# Critical peel speed for lifting graphene from oxidized silicon with a rubber strip

## Problem

A continuous graphene sheet lies on an oxidized silicon wafer. A strip of silicone rubber has been pressed onto it and is now peeled off. The sheet spans the full width of the strip. The strip also covers some bare oxide in front of the sheet's leading edge, and the peel starts there, from rest. When the separation front reaches the edge of the sheet, it can continue above the sheet or below it.

Separating rubber from graphene at front speed $v$ costs, per unit area,

$$G_{\rm st}(v)=G_0\left[1+\left(\frac{v}{v_0}\right)^n\right],\qquad G_0,\,v_0,\,n>0 .$$

Separating graphene from the oxide costs $G$ per unit area at every speed. Quantities marked "assumed" are parameters of a model system, so the results belong to that model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| rubber–graphene release energy at vanishing speed | $G_0$ | 0.06 J/m² | assumed |
| reference speed | $v_0$ | 1 mm/s | assumed |
| rate exponent | $n$ | 0.6 | assumed |
| graphene–oxide adhesion | $G$ | 0.27 J/m² | assumed |
| tolerance of each adhesion energy | $\delta$ | 10 percent | assumed |
| graphene–receiver adhesion | $G_{\rm r}$ | 0.45 J/m² | assumed |
| peel angle | $\theta$ | 120° | given |
| slow and fast trial speeds | $v_1,\ v_2$ | 2 mm/s and 15 mm/s | given |
| constant pull per unit width | $P_{\rm h}$ | 0.15 N/m | given |
| acceleration of the front at the start | $A$ | 50 mm/s² | given |

Find:

(a) the critical front speed $v_{\rm c}$ for pickup;  
(b) the outcome and the pull per unit width at $v_1$ and $v_2$;  
(c) the outcome under the constant pull $P_{\rm h}$;  
(d) the range of $v_{\rm c}$ that the tolerance of $G$ produces;  
(e) the length of bare oxide needed to reach $v_2$ before the sheet begins;  
(f) whether the speed $v_2$ can also print the sheet onto the receiver.

**Conventions.** The angle $\theta$ lies between the free arm of the strip and the surface already exposed behind the front. At $\theta=\pi$ the arm is folded forward over the part still attached. "Pickup" means that the sheet leaves with the rubber. "Release" means that the rubber leaves the sheet behind; on a receiver, release is printing.

## Solution, as notes beside each step

### Note 1. "Peel speed" is the speed of the front

The rate law contains the speed at which the separation front moves along the wafer. The motor pulls the arm, so the two speeds must be connected.

Let $x$ point along the advance and $z$ away from the wafer. After an advance $a$, the front sits at $(a,0)$. The arm has length $a$ and direction $\mathbf e=(-\cos\theta,\ \sin\theta)$. Its end, which started at the origin, is at

$$(a-a\cos\theta,\ a\sin\theta).$$

The displacement along the pull is the projection on $\mathbf e$:

$$-a\cos\theta+a\cos^2\theta+a\sin^2\theta=a(1-\cos\theta).$$

At constant angle, the speed along the pull relative to the wafer is therefore

$$u=v(1-\cos\theta).$$

Here $1-\cos\theta=$ 1.50. A front speed of 15 mm/s needs a pull speed of 22.5 mm/s. Inserting the pull speed into the rate law in place of $v$ would be an error by this factor.

### Note 2. Both interfaces are offered the same energy

Let $P$ be the pull per unit width. When the front advances by $da$, the pull does work $P(1-\cos\theta)\,da$ per unit width. Four premises turn this work into the energy available for separation:

- the arm does not stretch;
- the bent region keeps its shape as it travels, so its stored energy does not change;
- weight and kinetic energy are left out;
- the sheet stores no elastic energy.

The energy supplied per unit area of advance is then

$$g=P(1-\cos\theta).$$

The units agree, since $1\ \mathrm{N/m}=1\ \mathrm{J/m^2}$. Nothing in this expression depends on whether the front runs above or below the sheet. The two possible fronts differ in what they cost, not in what they are offered.

### Note 3. What the three rate parameters mean

As $v\to0$, the cost tends to $G_0$. At $v=v_0$ the bracket equals 2, so $v_0$ is the speed at which the release energy has doubled. It is not a threshold for motion.

The ratio $v/v_0$ makes the base of the power dimensionless. If the law is written as $G_0+kv^n$ instead, then $k=G_0/v_0^n$, and the unit of $k$ depends on $n$. Values of $k$ that belong to different exponents therefore cannot be compared as plain numbers.

For $v>0$ the derivative

$$\frac{dG_{\rm st}}{dv}=\frac{nG_0}{v_0}\left(\frac{v}{v_0}\right)^{n-1}$$

is positive. The cost rises steadily with speed, so it takes any value above $G_0$ at one speed and no other.

### Note 4. Solving for the crossing

For $G>G_0$, set the two costs equal:

$$G_0\left[1+\left(\frac{v_{\rm c}}{v_0}\right)^n\right]=G .$$

Division by $G_0$ and subtraction of 1 give $(v_{\rm c}/v_0)^n=G/G_0-1$. The right side is positive, so its positive root exists:

$$\boxed{\,v_{\rm c}=v_0\left(\frac{G}{G_0}-1\right)^{1/n}\,}$$

The excess $G-G_0$, measured in units of $G_0$, sets the speed. The ratio $G/G_0$ alone, without the subtraction, does not satisfy the equation.

### Note 5. Why the cheaper interface opens

Equal costs mark a crossing, but they do not yet say which side means pickup. A race between the two fronts settles this.

Read the rate law backwards. A supply $g>G_0$ drives the rubber–graphene front at

$$V(g)=v_0\left(\frac{g}{G_0}-1\right)^{1/n},\qquad V(G)=v_{\rm c}.$$

The graphene–oxide front stays at rest for $g<G$. At $g=G$ it follows whatever speed the drive imposes.

**Imposed speed $v<v_{\rm c}$.**

- Suppose the front runs below the sheet. The supply is then $G$, and it would drive the upper front at $v_{\rm c}$, faster than $v$. The upper front overtakes, so this state does not last.
- Suppose the front runs above the sheet. The supply is then $G_{\rm st}(v)<G$, and the lower interface stays closed. This state is consistent: the sheet is released.

**Imposed speed $v>v_{\rm c}$.**

- Suppose the front runs above the sheet. The supply is then $G_{\rm st}(v)>G$, more than the lower interface can withstand at rest. This state does not last.
- Suppose the front runs below the sheet. The supply is $G$, and the upper front could reach no more than $v_{\rm c}<v$. It falls behind, into the part of the sheet that already hangs unloaded from the arm, where it receives no energy. This state is consistent: the sheet is picked up.

Pickup therefore requires $v>v_{\rm c}$. At $v=v_{\rm c}$ the costs are equal and the criterion makes no choice.

### Note 6. Part (a), with units

The dimensionless excess is

$$\frac{G}{G_0}-1=\frac{0.27\ \mathrm{J/m^2}}{0.06\ \mathrm{J/m^2}}-1=3.50.$$

The exponent is $1/n=$ 1.67. Hence

$$v_{\rm c}=(1\ \mathrm{mm/s})\times(3.50)^{1.67}=8.07\ \mathrm{mm/s}.$$

The result exceeds $v_0$, as it must whenever $G>2G_0$. By Note 1, the matching pull speed is 12.1 mm/s.

The front speed $v$ is varied in the plot of the two costs per unit area, with $G_0=$ 0.06 J/m², $v_0=$ 1 mm/s, $n=$ 0.6 and $G=$ 0.27 J/m² held fixed. The rising cost above the sheet crosses the constant cost below it at $v_{\rm c}$. To the left of the crossing the upper interface is the cheaper one and the sheet is released; to the right the lower interface is cheaper and the sheet is picked up.

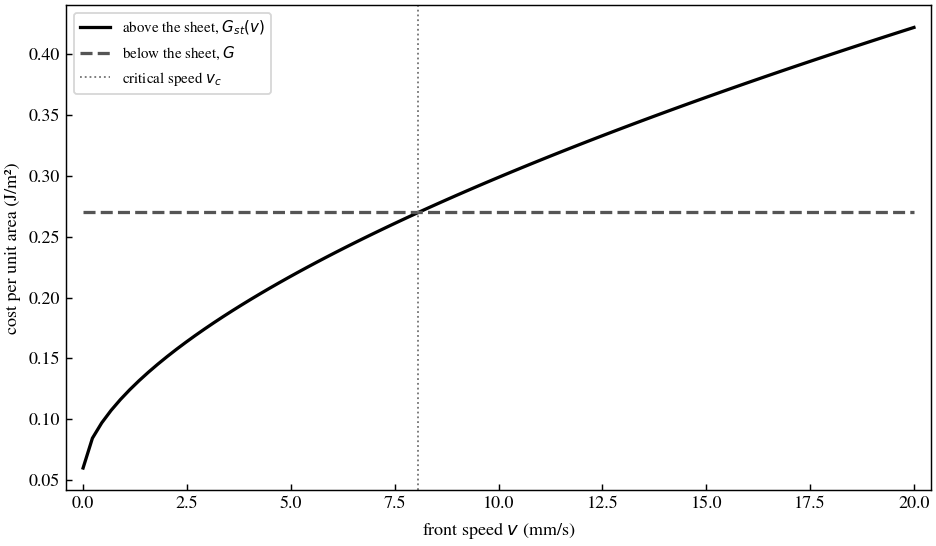

### Note 7. The case that the formula does not cover

If $G\le G_0$, then $G_{\rm st}(v)>G$ at every $v>0$, and the sheet is picked up at every positive speed. For $G<G_0$ the bracket $G/G_0-1$ is negative. It then signals that the two cost curves do not cross, and no speed should be computed from it. The present data satisfy $G>G_0$.

### Note 8. Part (b): fast pickup does not pay the fast release energy

The costs at the two trial speeds are as follows.

| Front speed | Cost above the sheet | Cost below the sheet | Outcome | Pull per unit width |
|---|---|---|---|---|
| 2 mm/s | 0.151 J/m² | 0.27 J/m² | release | 0.101 N/m |
| 15 mm/s | 0.365 J/m² | 0.27 J/m² | pickup | 0.180 N/m |

Each pull follows from $P=g/(1-\cos\theta)$, with $g$ equal to the cost of the interface that opens. In the second row this is $G$, not $G_{\rm st}(v_2)$. The upper front does not advance over the sheet, so its rate-dependent energy is not spent. It acts as a barrier, not as an expense.

Over the sheet, the pull as a function of speed is thus

$$P(v)=\frac{\min[G_{\rm st}(v),\,G]}{1-\cos\theta}.$$

It rises up to $v_{\rm c}$ and is constant beyond. The height of the plateau gives $G$, and the position of the kink gives $v_{\rm c}$. A change of peel angle rescales the pull but leaves $v_{\rm c}$ where it is, because both costs were taken as independent of angle.

### Note 9. Part (c): a steady weight is not a steady speed

With a constant pull, the supply is fixed and the speed adjusts itself:

$$g_{\rm h}=P_{\rm h}(1-\cos\theta)=(0.15\ \mathrm{N/m})\times 1.50=0.225\ \mathrm{J/m^2}.$$

This lies between $G_0$ and $G$. The lower interface stays closed, while the upper front moves at

$$V(g_{\rm h})=v_0\left(\frac{g_{\rm h}}{G_0}-1\right)^{1/n}=5.40\ \mathrm{mm/s},$$

which is below $v_{\rm c}$. The rubber comes off and the graphene stays on the oxide.

The same holds for every constant pull with $G_0<g<G$, since $V(g)<V(G)=v_{\rm c}$. If the supply exceeds $G$, the lower front receives more than it can spend, and the balance has no steady solution. Steady pickup at a chosen speed therefore calls for a drive that imposes speed. The pull then settles at 0.180 N/m by itself.

### Note 10. "Rate-independent" is a working premise

Suppose that the graphene–oxide cost carried the same rate factor as the upper interface:

$$G(v)=G\left[1+\left(\frac{v}{v_0}\right)^n\right].$$

The factor cancels when the two costs are compared, and what remains is $G_0$ against $G$. With $G>G_0$, the upper interface would be the cheaper one at every speed, and no peel speed would give pickup. A critical speed thus needs the cost above the sheet to grow faster than the cost below it. The constant $G$ in the problem meets this need.

### Note 11. Part (d): an error in adhesion is magnified

Take the logarithm of the boxed result and differentiate at fixed $G_0$, $v_0$ and $n$:

$$S\equiv\frac{d\ln v_{\rm c}}{d\ln G}=\frac{1}{n}\,\frac{G}{G-G_0}.$$

For the data, $S=$ 2.14. A small relative change of $G$ appears in $v_{\rm c}$ multiplied by this number. As $G$ approaches $G_0$ from above, $S$ grows without bound.

The factor has a graphical meaning. On logarithmic axes, the local slope of $G_{\rm st}(v)$ is

$$\frac{d\ln G_{\rm st}}{d\ln v}=n\,\frac{(v/v_0)^n}{1+(v/v_0)^n},$$

and at $v_{\rm c}$ it equals $n(G-G_0)/G=1/S$. A flat curve meets the horizontal line $G$ at a poorly defined speed. The slope is also smaller than $n$. The rate law gives $\ln(G_{\rm st}/G_0-1)=n\ln(v/v_0)$, so the left side plotted against $\ln(v/v_0)$ is a straight line of slope $n$.

For the finite tolerance, insert the end values of $G$ into the boxed formula:

| Adhesion | $G$ | $v_{\rm c}$ |
|---|---|---|
| low end, $G(1-\delta)$ | 0.243 J/m² | 6.41 mm/s |
| nominal | 0.27 J/m² | 8.07 mm/s |
| high end, $G(1+\delta)$ | 0.297 J/m² | 9.87 mm/s |

The upward shift is larger than the downward one, because $1/n>1$ makes $v_{\rm c}$ a convex function of $G$. A safe setting must exceed the value in the last row. The fast trial speed $v_2$ does.

### Note 12. Part (e): the front must arrive at speed

The condition $v>v_{\rm c}$ applies where the front meets the edge of the sheet, and a peel begins at $v=0$. A front that starts directly at the edge is below $v_{\rm c}$ at first, so it enters above the sheet. The bare oxide in front of the sheet serves as a run-up.

With constant acceleration $A$, the front reaches speed $v$ after the time $v/A$ and the distance

$$\ell=\int_0^{v/A}At\,dt=\frac{v^2}{2A}.$$

Reaching $v_{\rm c}$ takes 0.651 mm. Reaching the planned speed $v_2$ takes

$$\ell_2=\frac{(15\ \mathrm{mm/s})^2}{2\times 50\ \mathrm{mm/s^2}}=2.25\ \mathrm{mm}.$$

The cost of separating rubber from bare oxide does not enter, because the drive imposes the motion. It affects the pull during the run-up, not the distance.

### Note 13. Part (f): printing uses the same inequality in reverse

The sheet now hangs on the rubber and is pressed onto the receiver. The rubber–graphene parameters are unchanged, and $G_{\rm r}$ takes the place of $G$:

$$v_{\rm r}=v_0\left(\frac{G_{\rm r}}{G_0}-1\right)^{1/n}=22.6\ \mathrm{mm/s}.$$

Printing requires $v<v_{\rm r}$. One speed serves both steps if

$$v_{\rm c}<v<v_{\rm r},$$

and this interval exists when $G_{\rm r}>G$. The speed $v_2=$ 15 mm/s lies inside it. With the receiver adhesion at the low end of its tolerance, the upper limit falls to 18.5 mm/s, which is still above $v_2$.

If $G_0<G_{\rm r}<G$, the interval is empty and one speed cannot do both. Two speeds still can: a fast peel above $v_{\rm c}$ from the oxide, then a slow one below $v_{\rm r}$ from the receiver.

## Answers

- **(a)** $v_{\rm c}=$ 8.07 mm/s for the front.
- **(b)** At 2 mm/s the graphene stays on the oxide, with a pull of 0.101 N/m. At 15 mm/s it is picked up, with a pull of 0.180 N/m.
- **(c)** Under 0.15 N/m the rubber releases the sheet at 5.40 mm/s, and there is no pickup.
- **(d)** $v_{\rm c}$ ranges from 6.41 mm/s to 9.87 mm/s.
- **(e)** The run-up to $v_2$ needs 2.25 mm of bare oxide.
- **(f)** Yes: $v_2$ lies above the pickup limit and below the printing limit of 22.6 mm/s.